\section*{Narrow-gate bottleneck of a round photodiode}

\subsection*{Question}

A flat circular photodiode of radius $R$ holds photoelectrons of uniform areal density $n_0$ when its transfer gate opens at $t=0$. The gate occupies an arc of length $W$ on the edge. Find the mean transfer time $\tau$ of this charge, and show that for $W\ll R$
\begin{equation}
\tau=\frac{R^2}{D}\left[\ln\frac{4R}{W}+\frac18+O\!\left(\frac{W^2}{R^2}\right)\right].
\label{eq:claim}
\end{equation}
Evaluate the result for a cooled scientific photodiode.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The potential inside the diode is flat, so electrons move by diffusion with one constant coefficient $D$. Their mutual repulsion is left out of the model.
\item The motion is two-dimensional and is described by the areal density $n(\mathbf r,t)$.
\item During transfer there is neither generation nor recombination.
\item The gate arc is a perfect sink, $n=0$. The rest of the edge reflects, $\partial n/\partial r=0$.
\item The density is bounded. At a distance $d$ from an end of the gate, gradients grow no faster than $d^{-1/2}$. This excludes point sources at the two ends.
\end{enumerate}

Polar coordinates $(r,\theta)$ start at the centre of the disc, and $\theta=0$ points to the middle of the gate. The gate is the arc $|\theta|<\varepsilon$, where
\begin{equation}
\varepsilon=\frac{W}{2R},\qquad s=\sin\frac{\varepsilon}{2},\qquad 0<\varepsilon<\pi .
\label{eq:eps}
\end{equation}
Thus $\varepsilon$ is the half-angle of the gate, and $W$ is measured along the edge.

\subsection*{Solution, part (a): from diffusion to a static problem}

Let $N(t)$ be the number of electrons still in the diode, with $N(0)=\pi R^2n_0$. The number that leaves between $t$ and $t+dt$ is $-\dot N\,dt$. The mean transfer time is therefore
\begin{equation}
\tau=\frac{1}{N(0)}\int_0^\infty t\,(-\dot N)\,dt
=\frac{1}{N(0)}\int_0^\infty N(t)\,dt .
\label{eq:tau}
\end{equation}
The second form follows by partial integration, provided that $tN\to0$ for $t\to\infty$. This condition holds because every decay rate of the diffusion problem is positive: a mode with rate zero would have zero gradient, hence be constant, and it would vanish on the gate. The spectrum of the bounded disc is discrete, so there is a smallest positive rate, and $n$ decays exponentially.

Define the time-integrated density
\begin{equation}
U(\mathbf r)=\frac{1}{n_0}\int_0^\infty n(\mathbf r,t)\,dt .
\label{eq:U}
\end{equation}
Integrating $\partial n/\partial t=D\nabla^2n$ over all times gives $0-n_0=D\,n_0\nabla^2U$. Hence
\begin{equation}
D\nabla^2U=-1,\qquad U=0\ \text{on the gate},\qquad
\frac{\partial U}{\partial r}=0\ \text{on the rest of the edge}.
\label{eq:bvp}
\end{equation}
Inserting \eqref{eq:U} into \eqref{eq:tau} shows that $\tau$ is the average of $U$ over the disc:
\begin{equation}
\tau=\frac{1}{\pi R^2}\int U\,dA .
\label{eq:avg}
\end{equation}

\subsection*{Solution, part (b): splitting off the uniform source}

Set $\rho=r/R$ and $U=(R^2/D)\,u(\rho,\theta)$. In these units $\nabla^2u=-1$ on the unit disc. Write
\begin{equation}
u=\frac{1-\rho^2}{4}+v .
\label{eq:split}
\end{equation}
Since $\nabla^2\rho^2=4$, the first term has Laplacian $-1$, and $v$ is harmonic. The first term vanishes on the edge and has radial derivative $-1/2$ there. The conditions on $v$ at $\rho=1$ are thus
\begin{equation}
v=0\quad(|\theta|<\varepsilon),\qquad
\frac{\partial v}{\partial\rho}=\frac12\quad(\varepsilon<\theta<2\pi-\varepsilon).
\label{eq:vbc}
\end{equation}

The average of the first term over the disc is
\begin{equation}
\frac1\pi\int_0^1\frac{1-\rho^2}{4}\,2\pi\rho\,d\rho
=\frac12\left(\frac12-\frac14\right)=\frac18 .
\label{eq:eighth}
\end{equation}
By the mean-value theorem, a harmonic function has the average $v(0)$ on each circle about the centre, and so also on the disc. Therefore
\begin{equation}
\tau=\frac{R^2}{D}\left[\frac18+v(0)\right].
\label{eq:need}
\end{equation}
What remains is the value of $v$ at the centre.

\subsection*{Solution, part (c): the harmonic function}

Let $z=\rho e^{i\theta}$ and define, with principal square roots,
\begin{equation}
Q(z)=\sqrt{1-ze^{-i\varepsilon}}\,\sqrt{1-ze^{i\varepsilon}},\qquad
E(z)=\frac{1-z+Q(z)}{2s}.
\label{eq:QE}
\end{equation}
The claim is that
\begin{equation}
v=\operatorname{Re}F(z),\qquad F(z)=\ln E(z).
\label{eq:F}
\end{equation}

\paragraph{Harmonicity.} For $|z|<1$ both radicands have positive real part, so $Q$ is analytic. Its square is $Q^2=1-2z\cos\varepsilon+z^2$. With $1-\cos\varepsilon=2s^2$ this gives
\begin{equation}
(1-z+Q)(1-z-Q)=(1-z)^2-Q^2=-4s^2z .
\label{eq:prod}
\end{equation}
The factor $1-z+Q$ could vanish at $z=0$ at most, but there it equals 2. So $E$ has no zero in the disc, $F$ is analytic, and $v$ is harmonic.

\paragraph{Values on the edge.} Put $z=e^{i\theta}$ and $S=\sin(\theta/2)$. Then
\begin{equation}
1-z=-2ie^{i\theta/2}S,\qquad
Q^2=z\,(2\cos\theta-2\cos\varepsilon)=4z\,(s^2-S^2).
\label{eq:edge}
\end{equation}
For real $z$ the two roots in \eqref{eq:QE} are complex conjugates, so $Q(1)$ and $Q(-1)$ are positive. This fixes the sign of $Q$ on each arc, because $Q$ is continuous and vanishes at the gate ends alone:
\begin{equation}
Q=\begin{cases}
2e^{i\theta/2}\sqrt{s^2-S^2}, & |\theta|<\varepsilon,\\[2pt]
-2ie^{i\theta/2}\sqrt{S^2-s^2}, & \varepsilon<\theta<2\pi-\varepsilon .
\end{cases}
\label{eq:Qedge}
\end{equation}
On the gate, the modulus of $E$ follows from
\begin{equation}
|E|^2=\frac{(s^2-S^2)+S^2}{s^2}=1 ,
\label{eq:gate}
\end{equation}
so $v=\ln|E|=0$, as required. On the reflecting arc the two terms of $E$ have the same phase, and
\begin{equation}
v=\ln\frac{S+\sqrt{S^2-s^2}}{s}=\operatorname{arcosh}\frac{\sin(\theta/2)}{\sin(\varepsilon/2)} .
\label{eq:wall}
\end{equation}

\paragraph{Radial derivative.} Equation \eqref{eq:prod} gives $1-z-Q=-2sz/E$, while $1-z+Q=2sE$. Half the sum and half the difference of these relations are
\begin{equation}
s\left(E-\frac zE\right)=1-z,\qquad s\left(E+\frac zE\right)=Q .
\label{eq:pair}
\end{equation}
Differentiate the first relation and use $E'=EF'$:
\begin{equation}
s\left(E+\frac zE\right)F'-\frac sE=-1
\quad\Longrightarrow\quad QF'=\frac sE-1 .
\label{eq:Fp}
\end{equation}
Multiply by $z$. From \eqref{eq:pair}, $sz/E=(Q-1+z)/2$, and therefore
\begin{equation}
zF'(z)=\frac12-\frac{1+z}{2Q(z)} .
\label{eq:zF}
\end{equation}
Since $\rho\,\partial v/\partial\rho=\operatorname{Re}(zF')$, the real part of \eqref{eq:zF} is the radial derivative at $\rho=1$. There $1+z=2e^{i\theta/2}\cos(\theta/2)$. On the reflecting arc, \eqref{eq:Qedge} makes $(1+z)/Q$ purely imaginary, and $\partial v/\partial\rho=1/2$ follows. Both conditions in \eqref{eq:vbc} are met. Near a gate end $Q$ vanishes as $d^{1/2}$, so the gradient obeys premise 5.

\paragraph{Uniqueness.} Let $\delta$ be the difference of two solutions. It is harmonic, vanishes on the gate and has zero radial derivative on the rest of the edge. Remove from the disc two small regions of radius $\eta$ around the gate ends and apply Green's identity:
\begin{equation}
\int|\nabla\delta|^2\,dA=\oint\delta\,\frac{\partial\delta}{\partial\nu}\,d\ell ,
\label{eq:unique}
\end{equation}
where $\nu$ is the outward normal. The edge contributes zero. The small arcs contribute at most a constant times $\eta\,\eta^{-1/2}$, which tends to zero with $\eta$. Hence $\nabla\delta=0$, so $\delta$ is constant, and its value on the gate makes it zero.

\paragraph{Check by charge conservation.} On the gate, \eqref{eq:split}, \eqref{eq:Qedge} and \eqref{eq:zF} give the scaled outflow
\begin{equation}
-\frac{\partial u}{\partial\rho}=\frac{\cos(\theta/2)}{2\sqrt{s^2-\sin^2(\theta/2)}} .
\label{eq:flux}
\end{equation}
Its integral over the gate is
\begin{equation}
\left[\arcsin\frac{\sin(\theta/2)}{s}\right]_{-\varepsilon}^{\varepsilon}=\pi ,
\label{eq:fluxint}
\end{equation}
which equals the area of the unit disc, as the integral of $\nabla^2u=-1$ demands. All the charge leaves through the gate.

\subsection*{Solution, part (d): mean time and narrow-gate limit}

At the centre $Q(0)=1$, so $E(0)=1/s$ and $v(0)=-\ln s$. With \eqref{eq:need} and \eqref{eq:eps},
\begin{equation}
\tau=\frac{R^2}{D}\left[\frac18-\ln\sin\frac{W}{4R}\right],\qquad 0<W<2\pi R .
\label{eq:full}
\end{equation}
When the gate grows to the full circumference, the logarithm tends to zero and $\tau\to R^2/(8D)$. This is the average \eqref{eq:eighth} for a disc with an absorbing edge, where $v=0$.

For a narrow gate let $x=W/(4R)$. From $\sin x=x\,(1-x^2/6+\dots)$,
\begin{equation}
-\ln\sin x=\ln\frac1x+\frac{x^2}{6}+O(x^4).
\label{eq:series}
\end{equation}
Inserting this into \eqref{eq:full} yields
\begin{equation}
\boxed{\;\tau=\frac{R^2}{D}\left[\ln\frac{4R}{W}+\frac18+\frac{W^2}{96R^2}+O\!\left(\frac{W^4}{R^4}\right)\right]\;}
\label{eq:final}
\end{equation}
This proves \eqref{eq:claim} under the five premises.

The logarithm is the bottleneck: it grows without bound as $W/R\to0$, while the term $1/8$ is the time scale of a disc that absorbs along its whole edge. At fixed $R$ and $D$, and to the order of \eqref{eq:claim}, halving the gate width adds
\begin{equation}
\Delta\tau=\frac{R^2}{D}\ln2 ,
\label{eq:half}
\end{equation}
whatever the starting width within the narrow-gate range.

\subsection*{Solution, part (e): numerical illustration}

Take a model photodiode with $R=$ 15 $\mu$m and $W=$ 0.8 $\mu$m, cooled to 230 K. The electron mobility is assumed to be $\mu=$ 1500 cm$^2$/(V\,s). For non-degenerate electrons the Einstein relation gives
\begin{equation}
D=\frac{\mu k_{\mathrm B}T}{q},
\label{eq:einstein}
\end{equation}
with $q$ the elementary charge. The steps are:

\begin{itemize}
\item diffusion coefficient: $D=$ 29.7 cm$^2$/s;
\item diffusion time scale: $R^2/D=$ 75.7 ns;
\item bottleneck term: $\ln(4R/W)=$ 4.32;
\item mean transfer time from \eqref{eq:claim}, without the remainder: $\tau=$ 336 ns.
\end{itemize}

The term $W^2/(96R^2)$ in \eqref{eq:final} would add 2.24 ps. The logarithm supplies 97.2 percent of $\tau$. With the whole edge absorbing, the same model diode would have a mean time of 9.46 ns. Halving the gate width would lengthen $\tau$ by 52.5 ns. These times belong to the model with its assumed mobility.

The narrow-gate formula follows the full result closely until the gate takes up a large part of the edge; there the full result levels off at $R^2/(8D)$, while the formula falls below zero. Plotted is $\tau$ against the gate width $W$ on a logarithmic axis, from \eqref{eq:full} and from \eqref{eq:claim} without the remainder, with $R=$ 15 $\mu$m, a temperature of 230 K and $\mu=$ 1500 cm$^2$/(V\,s) held fixed.

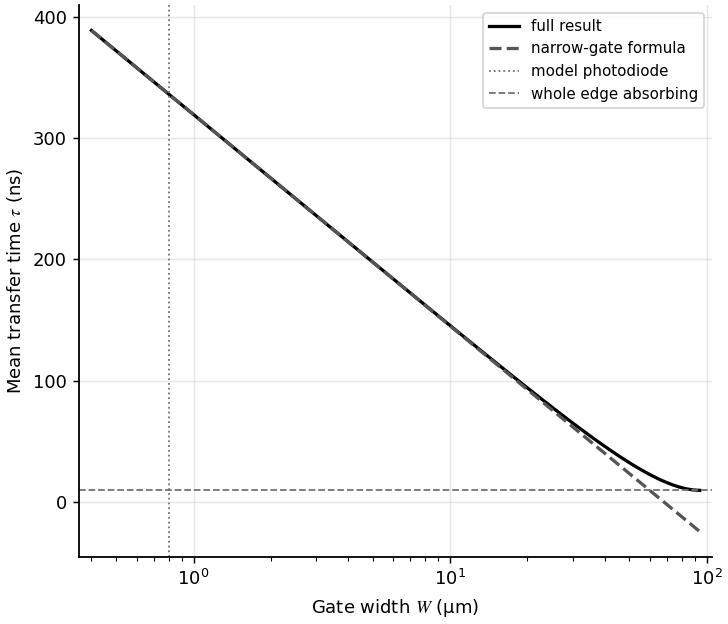

